Student: The claim is that a Bethe–Salpeter equation on a fine grid of k-points can be solved with matrices the size of a coarse grid, with nothing lost. An N × N Hamiltonian has N eigenvalues, and a smaller matrix has fewer. How can both be true?

Lecturer: The small matrix depends on the frequency, so its size does not limit the number of its poles. Here are the premises. Take a one-dimensional crystal of N cells with lattice constant a and periodic boundaries, so that there are N fine points k, spaced by Δk = 2π/(Na). Keep one valence band and one conduction band, omit spin, and consider electron–hole pairs of zero total momentum. Keep the resonant block of the equation (the Tamm–Dancoff approximation), with a Hermitian kernel that does not depend on frequency. Set ħ = 1, so that the frequency ω is an energy, and write z = ω + iη with η > 0. The free pair at k has the energy E(k) = E_c(k) − E_v(k), and the pair Hamiltonian is

H(k,k′) = E(k) δ(k,k′) + V(k,k′),   V(k,k′) = v(k,k′)/N.   (1)

Here δ is the Kronecker symbol, and v is the whole kernel in units of energy, negative for attraction. Define L = (z − H)⁻¹, and let L₀ be the diagonal matrix with entries 1/(z − E(k)). Since L⁻¹ = L₀⁻¹ − V, the Bethe–Salpeter equation reads

L = L₀ + L₀ V L.   (2)

With the transition dipoles d(k) collected in a column d, the response per cell is defined as

χ(z) = (1/N) d† L d.   (3)

Its poles are the energies of the optical lines, and its residues are their strengths.

Student: So far there is one grid. What do you assume about the second?

Lecturer: Divide the fine grid into M domains of m consecutive points each, so that N = Mm, and label each domain by its first point K. These coarse points are spaced by ΔK = 2π/(Ma). I make two assumptions. First, the kernel is piecewise constant: v(k,k′) = w(K,K′) whenever k lies in the domain K and k′ in the domain K′. Second, the dipoles are piecewise constant: d(k) = d̄(K). I assume nothing about E(k).

Let P be the N × M matrix whose entry P(k,K) is 1/√m if k belongs to K and zero otherwise. Its columns are orthonormal, so PᵀP is the M × M unit matrix. The two assumptions become

V = P W Pᵀ with W = w/M,   d = √m P d̄.   (4)

The two factors P supply 1/m, and 1/m times 1/M is the 1/N of equation (1).

Student: Then I see the flaw. L₀ turns a vector that is constant on each domain into one that is not, because E(k) varies inside the domain. The piecewise constant vectors do not form an invariant subspace, so the projected equation cannot close.

Lecturer: The subspace need not be invariant. The kernel (4) takes the domain sums of whatever vector it acts on, and it returns a piecewise constant vector. Put it into (2), multiply by Pᵀ from the left and by P from the right:

PᵀLP = PᵀL₀P + (PᵀL₀P) W (PᵀLP).

The inner factors P and Pᵀ came from V itself, so no projector has been inserted and no term dropped. With L̄ = PᵀLP and L̄₀ = PᵀL₀P this is an exact equation between M × M matrices:

L̄ = L̄₀ + L̄₀ W L̄.   (5)

Different domains share no point, so L̄₀ is diagonal, and its entries are domain averages:

L̄₀(K,z) = (1/m) Σ_{k in K} 1/(z − E_c(k) + E_v(k)).   (6)

The dipoles in (4) then turn (3) into

χ(z) = (1/M) d̄† L̄ d̄.   (7)

Student: That still leaves my counting. Where are the N eigenvalues?

Lecturer: Write z − H = L₀⁻¹(1 − L₀PWPᵀ) and use Sylvester's identity det(1 − XY) = det(1 − YX), which holds for rectangular X and Y. With X = L₀PW and Y = Pᵀ it gives

det(z − H) = det(1 − L̄₀W) × Π_k (z − E(k)).   (8)

The left side is the full characteristic polynomial of degree N. The right side needs an M × M determinant and the list of free pair energies. Since H is Hermitian, the left side is nonzero for η > 0, so 1 − L̄₀W is invertible there and (5) has a unique solution.

You can even recover the whole of L. Insert L = L₀ + LVL₀ into the right side of (2) and use (4):

L = L₀ + L₀ P (W + W L̄ W) Pᵀ L₀.   (9)

Student: I would like to see it in a case that I can solve both ways by hand.

Lecturer: Take a model semiconductor wire, a two-band chain with nearest-neighbour hopping. Its conduction band is a constant minus 2t_c cos ka, and its valence band is a constant plus 2t_v cos ka. Put t = t_c + t_v > 0, and let E₀ be the difference of the two constants. Let |r⟩ be the pair state with the electron r cells from the hole, and |k⟩ = (1/√N) Σ_r exp(ikra) |r⟩. A contact attraction lowers the state r = 0 by U > 0 and leaves the others alone. That state has the overlap 1/√N with every |k⟩, so V(k,k′) = −U/N, and

E(k) = E₀ − 2t cos ka,   v(k,k′) = −U.   (10)

Give every k the same real dipole d₀. Both assumptions then hold for any division into domains.

The smallest grid with more than one domain and more than one point per domain has N = 4 and M = m = 2. The fine points are ka = 0, π/2, π and 3π/2, where E(k) − E₀ equals −2t, 0, 2t and 0. Domain A holds the first two points and domain B the last two. With x = z − E₀, the two averages (6) are

ℓ_A = ½ [1/(x + 2t) + 1/x] = (x + t)/[x(x + 2t)],
ℓ_B = ½ [1/(x − 2t) + 1/x] = (x − t)/[x(x − 2t)].   (11)

All four entries of W equal −U/2. In terms of the unit column e with entries 1/√2, we have W = −U e eᵀ and d̄ = √2 d₀ e, so (7) says χ = d₀² eᵀL̄e. Multiply (5) by eᵀ from the left and by e from the right, and call g = eᵀL̄₀e. The result is eᵀL̄e = g − U g eᵀL̄e, or

χ/d₀² = g/(1 + Ug),   g = (ℓ_A + ℓ_B)/2.   (12)

Adding the fractions in (11) gives g = (x² − 2t²)/[x(x² − 4t²)], and therefore

χ/d₀² = (x² − 2t²)/p(x),   p(x) = x³ + Ux² − 4t²x − 2Ut².   (13)

Student: I will check that without any domains. In the basis |r⟩ the Hamiltonian minus E₀ is a ring of four sites with hopping −t and the energy −U on site 0. A constant dipole makes the column d equal to √N d₀ |0⟩, with |0⟩ the state r = 0, so χ = d₀² ⟨0|L|0⟩. The odd state (|1⟩ − |3⟩)/√2 decouples and has the eigenvalue 0. The even states |0⟩, (|1⟩ + |3⟩)/√2 and |2⟩ form an open chain with the diagonal entries −U, 0, 0 and the hopping −√2 t. Eliminating the last two states gives

⟨0|L|0⟩ = 1/[x + U − 2t²/(x − 2t²/x)] = (x² − 2t²)/[(x + U)(x² − 2t²) − 2t²x].

The denominator expands to p(x), so I get (13) too. But p is a cubic. Your calculation has lost my odd state.

Lecturer: It is absent from your χ as well, because it has no amplitude on site 0 and hence no dipole. It is present in the determinant. Here det(1 − L̄₀W) = 1 + Ug = p(x)/[x(x² − 4t²)], and the product over the four fine points is x²(x² − 4t²). Equation (8) gives det(z − H) = x p(x), and the factor x is your odd state.

For a solution in square roots choose U = 3t. Then

p(x) = (x + t)(x² + 2tx − 6t²),

with the roots x = −t and x = (−1 ± √7)t. Define the weight of a line as its residue in χ/d₀², which is (x² − 2t²)/p′(x) at the root. At x = −t the numerator is −t² and p′ = −7t², so the weight is 1/7. At x = (−1 ± √7)t the numerator is (6 ∓ 2√7)t² and p′ = 14t², so the weights are (3 ∓ √7)/7. The three weights add up to 1.

For numbers, take the assumed model parameters E₀ = 3 eV, t = 0.5 eV and U = 1.5 eV. The lowest free pair then lies at E₀ − 2t = 2.000 eV. The table compares the energies from the coarse equation with those from a numerical diagonalisation of the 4 × 4 matrix (1).

x/t | coarse equation (eV) | full matrix (eV) | weight
−1 − √7 | 1.17712 | 1.17712 | 0.8065
−1 | 2.50000 | 2.50000 | 0.1429
0 | 3.00000 | 3.00000 | 0
−1 + √7 | 3.82288 | 3.82288 | 0.0506

The first line is the exciton, bound by 0.823 eV in this four-cell model.

Student: Why average the propagator? I could take E(k) at the coarse points, or average the energies over each domain, and be left with an ordinary 2 × 2 eigenvalue problem.

Lecturer: Try both in (12). Taking the energies at the coarse points ka = 0 and π gives g = x/(x² − 4t²), so the poles obey x² + Ux − 4t² = 0. For U = 3t they are x = −4t and x = t. The exciton lands at 1.000 eV, too low by 0.177 eV.

Averaging the energies puts the two levels at E₀ ∓ t. Then g = x/(x² − t²), and the poles obey x² + Ux − t² = 0. The lower one is x = −(3 + √13)t/2, or 1.349 eV, too high by 0.171 eV. That sign is forced: averaging the energies amounts to diagonalising PᵀHP, whose lowest eigenvalue cannot lie below that of H, by the Rayleigh–Ritz principle. Each shortcut also gives two lines where there are three.

To see what the second shortcut omits, rewrite the first average in (11) as

ℓ_A = 1/[x + t − t²/(x + t)].

The term x + t alone would describe a level at the mean energy of domain A. The term t²/(x + t) comes from the state that changes sign inside the domain, which the unequal pair energies couple to the constant state with a matrix element of magnitude t. This is the departure from the piecewise constant subspace that you objected to, and the average (6) keeps it.

Student: I have a stronger objection. An exciton of radius ξ occupies a range of about 1/ξ in k. If the coarse spacing exceeds 1/ξ, the exciton is narrower than one domain. Surely the reduction must fail then.

Lecturer: The radius appears in neither assumption, and the wave function is not required to be piecewise constant. For an eigenvector ψ of H with the eigenvalue Ω, equations (1) and (4) give (Ω − E(k)) ψ(k) = (PWPᵀψ)(k). The right side has a single value φ(K) throughout each domain. Wherever Ω differs from E(k), therefore,

ψ(k) = φ(K)/(Ω − E(k)).   (14)

The numerator is piecewise constant. The denominator is evaluated on the fine grid, and it can make ψ as sharply peaked there as the pair energies dictate.

The chain lets us test this for any N. Try the amplitude ψ(r) = cosh[κ(r − N/2)] for 0 ≤ r ≤ N, with κ > 0. It takes the same value at r = 0 and r = N, as the ring requires. On the sites r ≠ 0 the eigenvalue equation is (Ω − E₀) ψ(r) = −t[ψ(r + 1) + ψ(r − 1)], which gives Ω − E₀ = −2t cosh κ. On site 0 it is (Ω − E₀) ψ(0) = −Uψ(0) − 2tψ(1). Substituting ψ(1) = cosh(Nκ/2) cosh κ − sinh(Nκ/2) sinh κ leaves

U = 2t sinh κ tanh(Nκ/2).   (15)

The binding energy, measured from E₀ − 2t, is E_b = 2t(cosh κ − 1). Define the radius as the decay length ξ = a/κ. The argument of the hyperbolic tangent is then Nκ/2 = π/(Δk ξ). The radius is thus compared with the fine spacing Δk, while the coarse spacing does not enter. As Δk ξ tends to zero, the hyperbolic tangent tends to 1, and E_b tends to √(4t² + U²) − 2t, the binding energy of the infinite chain.

Student: Then give me a case in which the coarse spacing is far larger than 1/ξ.

Lecturer: Keep t, assume a weaker attraction U = 0.2 eV, and take N = 60 cells, still with two domains. Equation (15) gives ξ = 5.03 a. Hence ΔK ξ = 15.8, so the coarse spacing is more than ten times the inverse radius, while Δk ξ = 0.527. By (14), the amplitude at the first point of domain A is 102 times that at its last point.

Equation (12) holds unchanged, with each ℓ now an average over half of the fine points. Its pole below the band gives a binding energy of 19.8044 meV. Diagonalising the full Hamiltonian gives 19.8044 meV, and the closed form (15) gives 19.8044 meV. The infinite chain has 19.8039 meV, and the difference from that value belongs to the finite fine grid.

Your objection does apply to the shortcut that takes the energies at the two coarse points. Its quadratic x² + Ux − 4t² = 0 gives a binding energy of 105 meV, more than five times too large.

The attraction U is varied in the plot of the binding energy, with t = 0.5 eV, N = 60 cells and two domains held fixed. The coarse equation (12) and the closed form (15) give the same curve, although the coarse spacing exceeds 1/ξ over the whole range. The shortcut lies above them everywhere, and it is wrong by a growing factor as the attraction weakens and the exciton spreads.

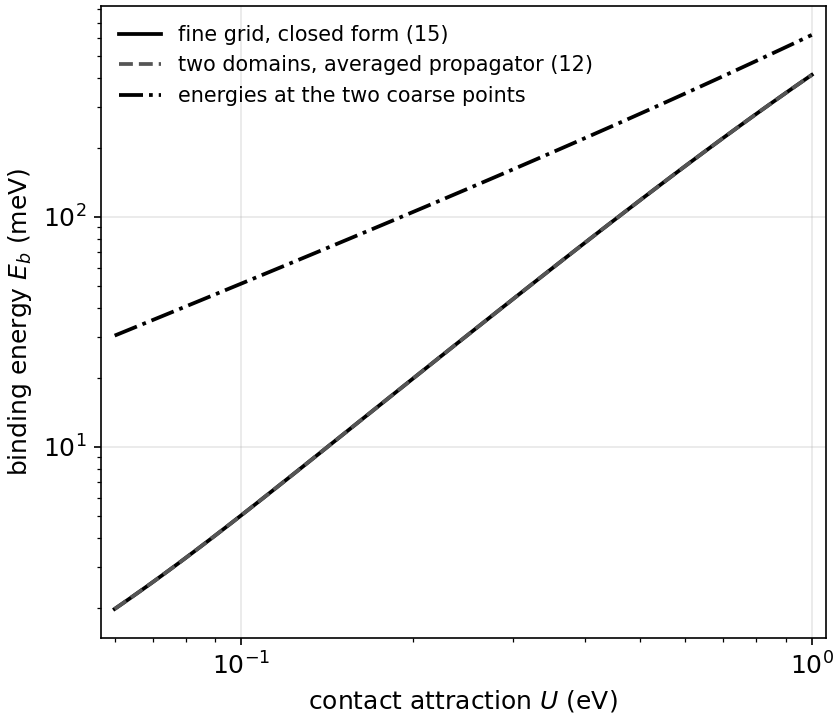

Student: But your kernel is constant over the whole zone, so a single domain would have served. What happens when the first assumption is false?

Lecturer: Then replacing the kernel by a piecewise constant one changes the Hamiltonian, and we can bound the change. Let the attraction at separation r be u(r), real and even, with each separation on the ring counted once and |r| ≤ N/2. Transforming to the basis |k⟩ gives

v(k,k′) = −Σ_r u(r) exp[−i(k − k′)ra].

Choose w(K,K′) = v(K,K′), and let ε be the largest value of |v(k,k′) − w(K,K′)| over all pairs of fine points, each taken with its own coarse point. The Hermitian matrix V − PWPᵀ has N entries per row, each of magnitude at most ε/N. By Gershgorin's theorem its eigenvalues lie between −ε and ε. By Weyl's inequality, each eigenvalue of H, counted in ascending order, then moves by at most ε under the replacement.

Both k − K and k′ − K′ lie between 0 and ΔK, so k − k′ differs from K − K′ by less than ΔK. Since |exp(iα) − exp(iβ)| ≤ |α − β| for real α and β,

ε ≤ ΔK a Σ_r |r| |u(r)|.   (16)

The length that multiplies the coarse spacing in this bound is the range of the interaction, weighted with its strength. For a contact attraction the sum vanishes, whatever the radius of the exciton.

Student: An upper bound does not show that an error occurs. Can the four cells show one?

Lecturer: Return to N = 4 and U = 1.5 eV, and add an assumed attraction U₁ = 0.25 eV at r = ±1. The kernel becomes

v(k,k′) = −U − 2U₁ cos[(k − k′)a].

Its coarse values are w(A,A) = w(B,B) = −U − 2U₁ and w(A,B) = w(B,A) = −U + 2U₁. Two fine points with |k − k′|a = π/2 or 3π/2 have v = −U, which differs from either coarse value by 2U₁. For all other pairs v and w agree, so ε = 2U₁ = 0.50 eV.

The matrix W = w/2 now has rank two, and by (8) the exciton is the lowest root of

[1 − ℓ_A W(A,A)] [1 − ℓ_B W(B,B)] − ℓ_A ℓ_B W(A,B)² = 0.

That root lies at 1.12213 eV. Diagonalising the 4 × 4 Hamiltonian with the piecewise constant kernel gives 1.12213 eV, the same value, as (8) demands. Diagonalising it with the true cosine kernel gives 1.13026 eV. The coarse result is too low by 8.13 meV, which is nonzero and within the bound ε. The whole error arises in replacing v by w, and none in the step from (2) to (5).

Student: And if the kernel is piecewise constant but the dipoles are not?

Lecturer: The dipoles were first used in (7), so (5), (8) and (9) still hold and the eigenvalues are unchanged. The response then follows by putting the recovered L of (9) into (3). If the dipoles are piecewise constant as well, (5), (6) and (7) give the fine-grid response at every z with η > 0, for any pair energies E(k) and any exciton radius.